# How to read absorption curves drawn for several line widths

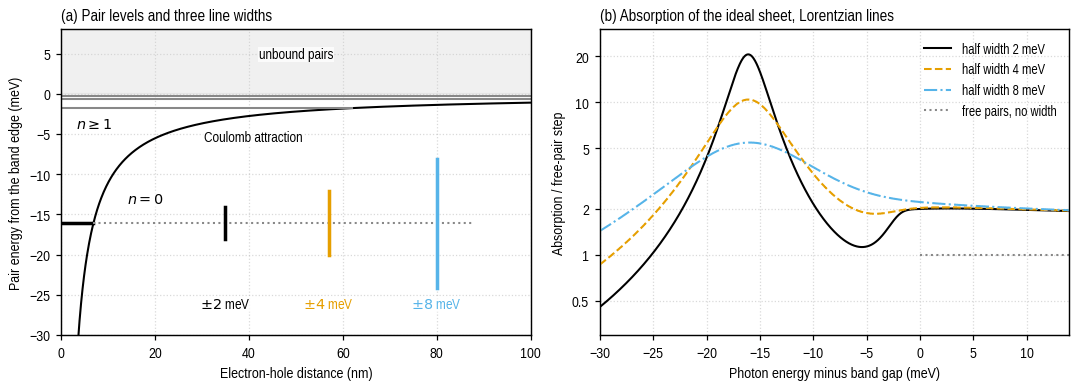

A pair of an electron and a hole in a semiconductor sheet has bound levels below the band gap, and light absorbed into them gives peaks. Panel (b) shows the calculated absorption of an ideally thin sheet three times, changing only the width of the lines. Suppose you can choose among these widths and want the strongest absorption at one given photon energy. Each of the three is the right choice somewhere.

## 1. Find what stays fixed

In panel (a), the three coloured bars share a centre, the level $n=0$. Each bar extends one half width $\gamma$ to either side, out to where an isolated line has fallen to half its maximum.

Broadening moves absorption to other energies without changing the total strength of the line. A line twice as wide must therefore be half as high. Check this at the main peak in (b), remembering that the vertical axis is logarithmic: equal vertical distances mean equal ratios. The step down from black to orange is about as long as the step from orange to blue.

## 2. Follow the uppermost curve

Start at the top of the black peak and move left, always staying on the highest curve. Its colour changes twice. The same happens on the way right. These changes divide the energy axis into regions, each with its own best width.

The orange regions are narrow and easy to miss. To find one, look for the point on the left flank where black and blue cross. Orange passes above it, and the grid line at 5 runs between the two. Here the narrowest and the widest line do equally well, and the middle one beats both.

## 3. Turn the crossings into a rule

At a distance $d$ from its centre, a Lorentzian line of fixed strength has the height

$$L=\frac{1}{\pi}\,\frac{\gamma}{d^2+\gamma^2}.$$

Setting this equal for two half widths $\gamma_1$ and $\gamma_2$ gives

$$d=\sqrt{\gamma_1\gamma_2}.$$

The choice changes at the geometric mean of the two half widths. For black and orange this is $\sqrt{2\times4}\approx2.8$ meV from the peak, and for orange and blue $\sqrt{4\times8}\approx5.7$ meV. Measure both distances on the left flank of (b).

On the right flank, the orange-blue crossing lies about half a meV closer to the peak than the rule says. The higher levels and the unbound pairs also send tails into this region, and wider lines have stronger tails. That lifts blue more than orange, so blue takes the lead earlier.

If the width can be chosen freely, $L$ is largest at

$$\gamma=|d|.$$

This gives the bars in panel (a) a second meaning: for an isolated line, each width is the best of all possible widths at the two energies where its own bar ends. Carry the ends of the orange bar over to (b) and see which curve is on top there.

## 4. Ask what a wrong choice costs

At $d=4$ meV, the factor $\gamma/(d^2+\gamma^2)$ is $4/32=0.125$ per meV for orange. For black it is $2/20$ and for blue $8/80$, both $0.100$ per meV. Missing the best width by a factor of two, in either direction, costs only 20%.

This tolerance belongs to the Lorentzian shape. For a Gaussian line, the best half width is similar, $1.18\,|d|$, but the penalties are larger and unequal. Twice the best width leaves 73% of the best absorption; half of it leaves only 45%. If the line shape is uncertain, erring on the wide side is safer.

## 5. Find where the choice stops mattering

Now go to the right end of (b). The three curves nearly merge, although the band edge and the main peak still affect them there. Broadening carries some absorption of the unbound pairs down across the edge, while the tail of the main peak brings some up. At 14 meV these two amounts nearly cancel for each width; for blue, each is about a third of the free-pair step.

The common height therefore stays close to that of unbound pairs without broadening. Compared with the dotted line, it shows what the attraction between electron and hole does to their absorption. That height belongs to the ideal sheet: in a model of a well 10 nm thick, the factor at the edge is only about 1.4.

## 6. Change the aim, and choose again

Suppose you want to separate the peak from the band edge instead. What counts now is the drop from the peak to the minimum on its right. Black falls by a factor of about 18. Read the factor for orange yourself; blue has no minimum at all. For this task the narrowest line wins outright.

Even the black minimum is largely made of the peak's own tail. It lies about 10.7 meV from a peak of height 20.6, so the tail contributes

$$20.6\times\frac{2^2}{10.7^2+2^2}\approx0.7.$$

Compare this with the height of the curve there: more than half of the absorption in the "gap" between peak and edge comes from the level $n=0$.

| Aim | Width to choose |
|---|---|
| Strong absorption at distance $d$ from the peak | half width near $\lvert d\rvert$ |
| Peak and edge clearly separated | the narrowest |
| Absorption well above the edge | any of the three |